Image-potential limit of GW: molecular levels near a surface

1. Result and conventions

A weakly coupled molecular orbital sits at height z above a substrate whose image plane is at z₀. The substrate part of the screened interaction W shifts its quasiparticle level by

 +P if the orbital is occupied, −P if it is empty,
 P = (C/4) β/(z − z₀), β = (ε − 1)/(ε + 1), C = e²/(4πε₀).

The gap between occupied and empty levels shrinks by 2P.

Conventions:
– SI units. Frequencies ω are written as energies (ħ = 1).
– h = z − z₀ > 0 is the height above the image plane.
– v(r,r') = C/|r − r'| is the bare interaction energy of two electrons.
– G and W are time-ordered; η is a positive infinitesimal; μ is the chemical potential.
– n runs over spin-orbitals, i over occupied ones, a over empty ones.
– In products such as vχW the inner positions are integrated over.

The GW self-energy is

 Σ(r,r';ω) = (i/2π) ∫dω' exp(iω'η) G(r,r';ω+ω') W(r,r';ω'). (1)

2. Premises

A1. Molecular and substrate orbitals do not overlap. The molecular orbitals φₙ are real, orthonormal and the same as in the free molecule.

A2. The molecule is small compared with h. The substrate-induced interaction is replaced by its value with both electrons at the molecular centre R.

A3. The substrate fills the half-space z < z₀ and has a local electronic dielectric function ε(ω). Vacuum fills z > z₀. Retardation of the field is left out. The nuclei are fixed, so ε = ε(0) is the static limit of the electronic response alone. The substrate is in a stable ground state.

A4. The poles of G lie at the quasiparticle energies Eₙ. The molecular part of the self-energy keeps its free-molecule value for each orbital.

A5. The electrostatic potential energy that the unperturbed surface produces for an electron has one value U over the whole molecule.

By A1, G between two points on the molecule contains molecular orbitals alone:

 G(r,r';ω) = Σₙ φₙ(r)φₙ(r') / [ω − Eₙ + iη sgn(Eₙ − μ)]. (2)

Substrate orbitals therefore add no exchange term to a molecular level. What remains is the change of W.

3. Splitting off the substrate part of W

Let χ be the irreducible polarisability in the random-phase approximation. It is built from products of an occupied and an empty orbital. By A1 a product of a molecular and a substrate orbital vanishes, so χ = χₘ + χₛ (molecule plus substrate). The screened interaction obeys

 W = v + v(χₘ + χₛ)W. (3)

Define the interaction screened by the substrate alone:

 Wₛ = v + vχₛWₛ, that is, Wₛ = (1 − vχₛ)⁻¹v.

Move vχₛW in (3) to the left and multiply by (1 − vχₛ)⁻¹:

 W = Wₛ + WₛχₘW. (4)

χₘ has both positions on the molecule. For external points on the molecule, (4) therefore needs Wₛ between molecular points alone. There A2 gives

 Wₛ(r,r';ω) = v(r,r') + u(ω), (5)

with u independent of r and r'.

Next, χₘ(r,r';ω) is a sum of terms φᵢ(r)φₐ(r)φᵢ(r')φₐ(r') times functions of ω. Orthogonality of φᵢ and φₐ gives

 ∫dr χₘ(r,r';ω) = 0 and ∫dr' χₘ(r,r';ω) = 0. (6)

A uniform potential polarises nothing, and the induced charge sums to zero. Hence uχₘ = 0 and χₘu = 0.

Let Wₘ = v + vχₘWₘ be the screened interaction of the free molecule. Try W = Wₘ + u in (4):

 right side = v + u + (v + u)χₘ(Wₘ + u)
  = v + u + vχₘWₘ
  = Wₘ + u.

The trial form solves (4), so on the molecule

 W = Wₘ + u(ω). (7)

The molecule's own screening does not reduce u. The substrate correction to the self-energy is ΔΣ = iGu in the sense of (1).

4. The static value of u from electrostatics

By definition u(0) is the energy of an electron at R in the potential that the substrate builds up in response to another electron at R.

Put the source at height z' > z₀ and Fourier transform in the surface plane, with wavevector of length k. The bare interaction becomes

 v(k;z,z') = (2πC/k) exp(−k|z − z'|).

It satisfies (d²/dz² − k²)v = −4πC δ(z − z'), because its slope jumps by −4πC at z = z'.

The induced part has no source in the vacuum and must decay for z → ∞. The field in the substrate must decay for z → −∞. With the common factor (2πC/k) exp[−k(z' − z₀)] taken out:

 z₀ < z < z': exp[k(z − z₀)] + A exp[−k(z − z₀)]
 z < z₀: B exp[k(z − z₀)]

Matching at z = z₀:
 potential continuous: 1 + A = B
 normal displacement continuous: 1 − A = εB

Insert the first line into the second: 1 − A = ε(1 + A). Hence

 A = −(ε − 1)/(ε + 1) = −β, B = 2/(ε + 1). (8)

A does not depend on k. The induced interaction in the vacuum is

 Δv(k;z,z') = −β (2πC/k) exp[−k(z + z' − 2z₀)].

Transform back at lateral distance ρ. The angular integral gives the Bessel function J₀:

 Δv = −βC ∫₀^∞ dk J₀(kρ) exp[−k(z + z' − 2z₀)]
  = −βC / √[ρ² + (z + z' − 2z₀)²]. (9)

This is the interaction with an image of strength −β at the mirror position. Both electrons at R means ρ = 0 and z + z' − 2z₀ = 2h:

 u(0) = −βC/(2h). (10)

5. The self-energy of one level

Diagonal element. u does not depend on position, so (1), (2) and (7) give

 ⟨φₙ|ΔΣ(ω)|φₙ⟩ = (i/2π) ∫dω' Σₘ |⟨φₙ|φₘ⟩|² u(ω') / [ω + ω' − Eₘ + iη sgn(Eₘ − μ)],

where m here runs over molecular spin-orbitals. Orthonormality removes every term with m ≠ n. The same argument removes the off-diagonal elements of ΔΣ.

Frequency dependence of u. The difference Wₛ − v equals vΠv, where Π is the reducible density response of the substrate. For a stable ground state and real mode densities nₛ(r), Π is a sum over excitations of energy Ωₛ > 0:

 Π(r,r';ω) = Σₛ nₛ(r)nₛ(r') 2Ωₛ/[ω² − (Ωₛ − iη)²].

Let gₛ be the potential energy of an electron at R in the field of nₛ. Then

 u(ω) = Σₛ gₛ² 2Ωₛ/[ω² − (Ωₛ − iη)²], (11)
 u(0) = −2 Σₛ gₛ²/Ωₛ. (12)

For a continuous spectrum the sum stands for an integral.

Each term of (11) has poles at ω' = Ωₛ − iη (lower half-plane) and ω' = −Ωₛ + iη (upper half-plane). The integrand for ΔΣ falls off as 1/ω'³, so an arc at infinity adds nothing in either half-plane.

Occupied level. The pole of G lies at ω' = Eᵢ − ω + iη, in the upper half-plane. Close the contour below. The enclosed pole is ω' = Ωₛ − iη, and the clockwise sense gives −2πi:

 ΔΣᵢ(ω) = (i/2π)(−2πi) Σₛ gₛ²/(ω + Ωₛ − Eᵢ) = Σₛ gₛ²/(ω − Eᵢ + Ωₛ). (13)

Empty level. The pole of G lies at ω' = Eₐ − ω − iη, in the lower half-plane. Close the contour above. The enclosed pole is ω' = −Ωₛ + iη, where u has residue −gₛ²:

 ΔΣₐ(ω) = (i/2π)(2πi) Σₛ (−gₛ²)/(ω − Ωₛ − Eₐ) = Σₛ gₛ²/(ω − Eₐ − Ωₛ). (14)

On the quasiparticle energy, ω = Eₙ, equation (12) gives

 ΔΣᵢ(Eᵢ) = +Σₛ gₛ²/Ωₛ = −u(0)/2,
 ΔΣₐ(Eₐ) = −Σₛ gₛ²/Ωₛ = +u(0)/2. (15)

The mode energies have dropped out in favour of the static u(0). No assumption that the substrate responds quickly was needed.

6. The same step on the imaginary axis

The factor 1/2 can be found without resolving the modes. Take ω = Eᵢ + x with x > 0. The pole of G is then at ω' = −x + iη, in the second quadrant. The poles of u lie in the second and fourth quadrants. The first and third quadrants are free, so the contour can be turned from the real to the imaginary axis, ω' = iξ:

 ΔΣᵢ(Eᵢ + x) = −(1/2π) ∫dξ u(iξ)/(x + iξ), ξ from −∞ to ∞.

u(iξ) is even in ξ, so the odd part of 1/(x + iξ) integrates to zero:

 ΔΣᵢ(Eᵢ + x) = −(1/π) ∫₀^∞ dξ x u(iξ)/(x² + ξ²). (16)

For one mode, u(iξ) = −2Ωg²/(ξ² + Ω²). The integral then gives g²/(x + Ω), in agreement with (13).

For x → 0⁺ the weight x/[π(x² + ξ²)] contracts to ξ = 0. Its area over the half-line is 1/2. The result is −u(0)/2, as in (15). For an empty level take ω = Eₐ − x. Then 1/(−x + iξ) replaces 1/(x + iξ), and the sign is reversed.

7. Level shifts and gap

Let Eₙ⁰ be the free-molecule quasiparticle energy. By A4 and A5,

 Eₙ = Eₙ⁰ + U + ΔΣₙ(Eₙ).

Define P = −u(0)/2. Equation (10) gives

 P = βC/(4h) = (C/4) [(ε − 1)/(ε + 1)]/(z − z₀). (17)

Thus

 Eᵢ = Eᵢ⁰ + U + P,
 Eₐ = Eₐ⁰ + U − P,
 Eₐ − Eᵢ = Eₐ⁰ − Eᵢ⁰ − 2P. (18)

U cancels in the gap. Two limits follow:
– ε = 1: β = 0 and P = 0. Without a polarisable substrate there is no shift.
– ε → ∞ (metal): β → 1 and P = C/(4h), with C/4 = 3.60 eV Å.

Since dβ/dε = 2/(ε + 1)² > 0, P grows with ε and stays below the metal value at the same h for every finite ε ≥ 1.

8. Check by charging energies

The levels are energy differences between charge states:

 Eᵢ = E(N) − E(N−1), Eₐ = E(N+1) − E(N).

Under A2 a neutral molecule is a neutral point and induces no image. A molecule with one missing or one extra electron carries a charge of magnitude e.

Build this charge up as λe with λ from 0 to 1. The induced potential is proportional to λ, so the substrate part of the energy is

 ΔE = ∫₀¹ dλ λ u(0) = u(0)/2 = −P.

The factor 1/2 arises because the substrate polarises while the charge grows. The sign of the charge does not matter, since both the charge and its image change sign. Hence E(N−1) and E(N+1) each fall by P. It follows that Eᵢ rises by P and Eₐ falls by P, as in (18).

The force gives the same energy. A charge e at height s above the image plane is attracted by its image at distance 2s with force βC/(2s)². The work needed to remove it from s = h to infinity is

 ∫ₕ^∞ ds βC/(4s²) = βC/(4h) = P.

9. A substrate with one surface mode

Take the model dielectric function

 ε(ω) = 1 + ωₚ²/(ωₜ² − ω²),

with a resonance at ωₜ and a strength ωₚ². The matching of section 4 holds at each ω with ε replaced by ε(ω), so

 β(ω) = [ε(ω) − 1]/[ε(ω) + 1] = (ωₚ²/2)/(Ω² − ω²), Ω² = ωₜ² + ωₚ²/2.

Insert this in u(ω) = −Cβ(ω)/(2h) and compare with (11), away from the poles:

 g² = Cωₚ²/(8hΩ).

Equation (15) then gives the shift of an occupied level:

 g²/Ω = Cωₚ²/(8hΩ²) = (C/4h) β(0),

because β(0) = ωₚ²/(2Ω²). This is (17) with the static electronic ε = 1 + ωₚ²/ωₜ². The mode energy Ω enters through β(0) alone.

10. Why a local Kohn-Sham potential misses the shift

Let ρ = Σᵢ |φᵢ⟩⟨φᵢ| project on the occupied molecular orbitals. The on-shell elements (15), together with the vanishing off-diagonal elements, form the operator

 ΔΣ = P(2ρ − 1), (19)

acting in the space of molecular orbitals. It has the value +P on φᵢ and −P on φₐ. In terms of u(0) it has two parts:

 screened exchange: −u(0)ρ = +2Pρ
 Coulomb hole: +u(0)/2 = −P

The Coulomb hole lowers every level by P. Screened exchange raises the occupied levels by 2P. The sum is (19).

A Kohn-Sham potential is a multiplication operator. Let the substrate change it by δv(r). To first order the level n moves by

 δεₙ = ∫dr |φₙ(r)|² δv(r).

If δv has one value λ over the molecule, normalisation gives δεₙ = λ for every n. The Kohn-Sham gap does not change. No choice of λ can equal both +P and −P for P > 0.

For a semilocal functional the statement is sharper. Its exchange-correlation potential at r is fixed by the density and its derivatives at r. By A1 the substrate leaves the density on the molecule unchanged. That potential is then unchanged too, and each Kohn-Sham level moves by the electrostatic U alone. The gap reduction 2P is absent.

11. Numerical illustration: a water molecule above a gate oxide

Model. A water molecule is held above a gate oxide. Its highest occupied and lowest empty orbitals are both centred at height z above the top atomic plane. The oxide is a model dielectric with an assumed electronic dielectric constant ε = 4 and an assumed image plane z₀ = 1 Å above the top atomic plane. The oxide is taken as a half-space, and premises A1–A5 are applied.

Step 1. The image strength is β = (ε − 1)/(ε + 1) = 0.600.

Step 2. At z = 6 Å the distance to the image plane is h = 5 Å. Equation (17) gives

 P = 3.60 eV Å × 0.600 / 5 Å = 0.432 eV.

Step 3. Relative to the free molecule shifted by U, the occupied level rises by 0.432 eV and the empty level falls by 0.432 eV. The gap shrinks by 2P = 0.864 eV.

Step 4. Repeat for two larger heights, and for a metal (β = 1) with the same assumed image plane:

 z = 6 Å: oxide P = 0.432 eV, oxide 2P = 0.864 eV, metal 2P = 1.44 eV
 z = 8 Å: oxide P = 0.309 eV, oxide 2P = 0.617 eV, metal 2P = 1.03 eV
 z = 11 Å: oxide P = 0.216 eV, oxide 2P = 0.432 eV, metal 2P = 0.720 eV

The values belong to the model with its assumed ε and z₀. A semilocal Kohn-Sham calculation under the same premises gives a gap change of zero in every row.

The gap reduction 2P is plotted against the height z for the oxide with ε = 4 and for a metal, both with the image plane at z₀ = 1 Å. Both curves fall as 1/(z − z₀), and at every height the oxide value is 0.600 times the metal value.

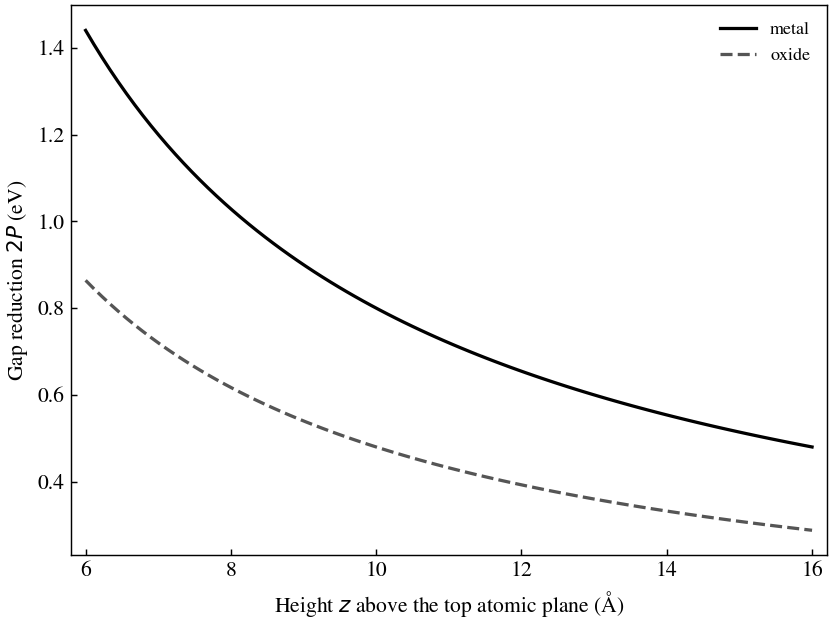

